# Jump-to-contact distance of a van der Waals loaded cantilever

A spherical tip on a soft lever is lowered slowly toward a flat surface. Attraction bends the lever, and at a certain gap the lever can no longer hold the tip. This gap and the corresponding undeflected tip position follow from the Hamaker constant $H$, the tip radius $R$ and the lever stiffness $k$:

$$
d_c=\left(\frac{HR}{3k}\right)^{1/3},\qquad z_c=\frac{3}{2}\,d_c .
$$

## 1. Premises and conventions

- The gap $d>0$ is the distance from the lowest point of the tip to the surface.
- The height $z$ is the gap that would exist if the lever were undeflected. The deflection toward the surface is therefore $z-d$.
- The lever is a linear spring of stiffness $k>0$ for motion along the surface normal.
- Tip and sample attract by pairwise additive dispersion forces. Two atoms a distance $r$ apart have energy $-C/r^6$, where $C>0$ is an effective coefficient that includes the liquid between them.
- With atomic densities $n_1$ in the tip and $n_2$ in the sample, $H=\pi^2Cn_1n_2$. The liquid thus enters the static problem through $H$ alone.
- Retardation, double-layer forces, other surface forces and thermal motion are left out of the model.
- The height is changed so slowly that the tip follows a stable equilibrium as long as one exists.
- Repulsion is a hard stop at a contact gap $d_0<d_c$.

## 2. The sphere-plane force

**One atom above the sample.** Place a tip atom at height $y$ above the flat surface. A sample layer at vertical distance $\zeta$ from the atom, divided into rings of radius $\rho$, contributes per unit thickness

$$
-n_2C\int_0^\infty\frac{2\pi\rho\,d\rho}{(\zeta^2+\rho^2)^3}
=-\frac{\pi n_2C}{2\zeta^4}.
$$

The sample occupies all layers with $\zeta\ge y$, so the atom's energy is

$$
u(y)=-\int_y^\infty\frac{\pi n_2C}{2\zeta^4}\,d\zeta=-\frac{\pi n_2C}{6y^3}.
$$

The force toward the surface is $du/dy=\pi n_2C/(2y^4)$. Multiplication by $n_1$ gives the force per unit tip volume:

$$
f(y)=\frac{\pi n_1n_2C}{2y^4}=\frac{H}{2\pi y^4}.
$$

**The whole sphere.** A horizontal slice at height $y$ lies a distance $y-d$ above the lowest point of the sphere. Its area is $\pi(y-d)(d+2R-y)$. Write $a=d$ and $b=d+2R$. The total attraction is

$$
F_s(d)=\frac H2\int_a^b\frac{(y-a)(b-y)}{y^4}\,dy .
$$

Expanding the numerator and integrating term by term gives

$$
\int_a^b\frac{-y^2+(a+b)y-ab}{y^4}\,dy
=\left[\frac1y-\frac{a+b}{2y^2}+\frac{ab}{3y^3}\right]_a^b .
$$

The bracket equals $(3b-a)/(6b^2)$ at the upper limit and $(3a-b)/(6a^2)$ at the lower limit. Their difference is

$$
\frac{b^3-3ab^2+3a^2b-a^3}{6a^2b^2}=\frac{(b-a)^3}{6a^2b^2}.
$$

Since $b-a=2R$,

$$
F_s(d)=\frac{2HR^3}{3d^2(d+2R)^2}
=\frac{HR}{6d^2}\left(1+\frac{d}{2R}\right)^{-2}.
$$

For $d\ll R$ the last factor tends to 1. The close-gap force used from here on is

$$
F(d)=\frac{HR}{6d^2}.
$$

## 3. Equilibrium and stability at fixed height

The spring energy is $k(z-d)^2/2$. The attraction has the energy $-HR/(6d)$, whose derivative with respect to $d$ is $F(d)$. The total energy is therefore

$$
V(d;z)=\frac k2(z-d)^2-\frac{HR}{6d}.
$$

At fixed $z$, its first two derivatives with respect to $d$ are

$$
V'=-k(z-d)+\frac{HR}{6d^2},\qquad
V''=k-\frac{HR}{3d^3}.
$$

Equilibrium requires $V'=0$, so the spring force balances the attraction:

$$
k(z-d)=\frac{HR}{6d^2}.
$$

To test its stability, give the tip an effective mass $m>0$ and a constant damping coefficient $\gamma>0$. Its motion obeys

$$
m\ddot d+\gamma\dot d=-V'(d;z).
$$

For a small displacement $\eta$ from equilibrium, $V'$ is $V''\eta$ to first order, and

$$
m\ddot\eta+\gamma\dot\eta+V''\eta=0.
$$

If $V''>0$, both solutions decay. If $V''<0$, the characteristic equation has one positive root and the displacement grows. The border is $V''=0$:

$$
k=\frac{HR}{3d_c^3}
\quad\Longrightarrow\quad
d_c=\left(\frac{HR}{3k}\right)^{1/3}.
$$

Because $HR/(3d^3)$ falls as $d$ grows, equilibria with $d>d_c$ are stable and those with $d<d_c$ are unstable. The criterion compares the lever stiffness with the *gradient* of the attraction, not with the attraction itself.

## 4. The height at which the equilibrium disappears

Solve the force balance for the height and insert $HR=3kd_c^3$:

$$
z_{\rm eq}(d)=d+\frac{HR}{6kd^2}=d+\frac{d_c^3}{2d^2}.
$$

With the scaled gap $x=d/d_c$, this becomes

$$
\frac{z_{\rm eq}}{d_c}=x+\frac1{2x^2}.
$$

Subtracting $3/2$ and factoring gives

$$
x+\frac1{2x^2}-\frac32=\frac{(x-1)^2(2x+1)}{2x^2}\ge0 .
$$

Equality holds for $x=1$ and for no other positive $x$. Hence the lowest height that admits an equilibrium is

$$
z_c=\frac32d_c,
$$

and the gap there is $d_c$. The function $x+1/(2x^2)$ falls for $x<1$, rises for $x>1$, and grows without bound at both ends. This yields three cases:

1. For $z>z_c$ there are two equilibria, a stable one with $d>d_c$ and an unstable one with $d<d_c$.
2. For $z=z_c$ the two merge at $d=d_c$.
3. For $z<z_c$ there is no equilibrium.

A tip that starts far away follows the stable branch down to $d_c$. At the threshold its deflection is

$$
z_c-d_c=\frac{d_c}{2},
$$

so the attraction there is $F(d_c)=kd_c/2$.

The merging of the two equilibria at $z_c$ is shown by plotting the scaled equilibrium height $z_{\rm eq}/d_c$ against the scaled gap $d/d_c$, a form in which no parameter remains to be fixed. A horizontal line above the minimum cuts the curve twice, at an unstable equilibrium to the left of $d_c$ and at a stable one to the right. At $z=z_c$ the line only touches the curve, and below that height it misses it.

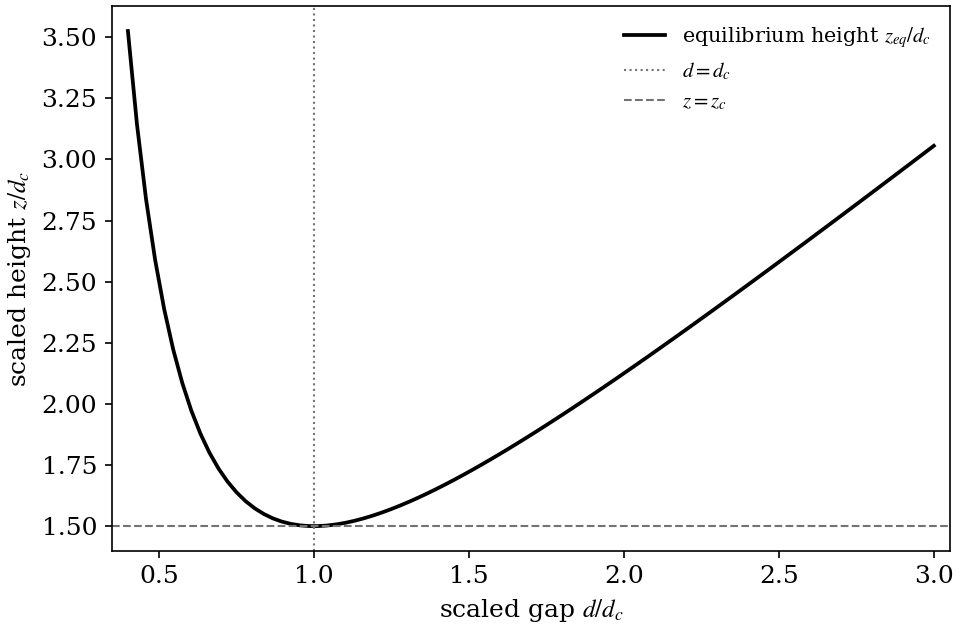

## 5. Why the tip travels all the way to contact

The derivative of the energy can be written as

$$
V'(d;z)=k\,[z_{\rm eq}(d)-z].
$$

Since $z_{\rm eq}(d)\ge z_c$, a height $z<z_c$ gives

$$
V'(d;z)\ge k(z_c-z)>0
$$

at every gap. The net static force thus points toward the surface everywhere. Multiplying the equation of motion by $e^{\gamma t/m}$ gives

$$
\frac{d}{dt}\left(m\,e^{\gamma t/m}\dot d\right)
=-e^{\gamma t/m}V'\le-e^{\gamma t/m}k(z_c-z).
$$

For a tip that starts from rest at $t=0$, integration yields

$$
\dot d\le-\frac{k(z_c-z)}{\gamma}\left(1-e^{-\gamma t/m}\right).
$$

The velocity is directed inward at all $t>0$, and its magnitude stays above a bound that rises toward a positive constant. The tip therefore reaches the hard stop at $d_0$ in a finite time. When $z$ lies just below $z_c$, the gap changes from $d_c$ to $d_0$ while the height stays practically fixed. In the limit $z\to z_c$, the step in lever deflection is

$$
J=d_c-d_0 .
$$

A measured step consequently gives the gap $d_c=J+d_0$, and within this model $H=3k(J+d_0)^3/R$.

## 6. The approach to the threshold

Differentiating $z_{\rm eq}(d)$ and inverting the derivative gives the response of the gap to the height on the stable branch:

$$
\frac{dd}{dz}=\frac{1}{1-(d_c/d)^3}.
$$

Far from the surface this ratio tends to 1. It increases as $d$ falls and diverges at $d_c$. Equal steps of the height therefore produce growing steps of the gap before the jump.

## 7. Illustration: a silicon nitride lever over silica in water

Consider a model of a Si₃N₄ lever and tip over a silica surface in water. The assumed parameters are a reduced Hamaker constant $H=$ 10⁻²⁰ J, a tip radius $R=$ 30 nm, a stiffness $k=$ 0.05 N/m and a contact gap $d_0=$ 0.2 nm. The results belong to this model.

The instability gap is

$$
d_c=\left(\frac{HR}{3k}\right)^{1/3}=1.26\ \text{nm},
$$

and the undeflected tip position at the jump is

$$
z_c=\frac32d_c=1.89\ \text{nm}.
$$

Just before the jump the lever is deflected by 0.630 nm and the attraction is 31.5 pN. The deflection then steps by $J=$ 1.06 nm.

For three chosen heights above the threshold, the force balance gives the following stable gaps:

| Height $z$ (nm) | Gap $d$ (nm) | Deflection $z-d$ (nm) | $dd/dz$ |
|---:|---:|---:|---:|
| 4 | 3.94 | 0.0646 | 1.03 |
| 2.5 | 2.31 | 0.187 | 1.19 |
| 2 | 1.62 | 0.382 | 1.89 |
| 1.89 | 1.26 | 0.630 | diverges |

**Effect of the reduced Hamaker constant.** Let the same geometry without the liquid have an assumed Hamaker constant of 10⁻¹⁹ J. Since $d_c\propto H^{1/3}$, the instability gap without liquid would be 2.71 nm. The liquid multiplies the gap by 0.464, while it multiplies the force at a fixed gap by 0.100.

**Check of the close-gap force.** The full sphere force $F_s$ from Section 2 has the gradient magnitude

$$
-\frac{dF_s}{dd}=\frac{8HR^3(d+R)}{3d^3(d+2R)^3}.
$$

Setting it equal to $k$ and using $HR=3kd_c^3$ gives

$$
\left(\frac d{d_c}\right)^3\left(1+\frac d{2R}\right)^3=1+\frac dR .
$$

Its solution is $d=$ 1.251 nm, compared with $d_c=$ 1.260 nm from the close-gap formula. For this model tip, the finite sphere radius changes the instability gap by 0.70 percent.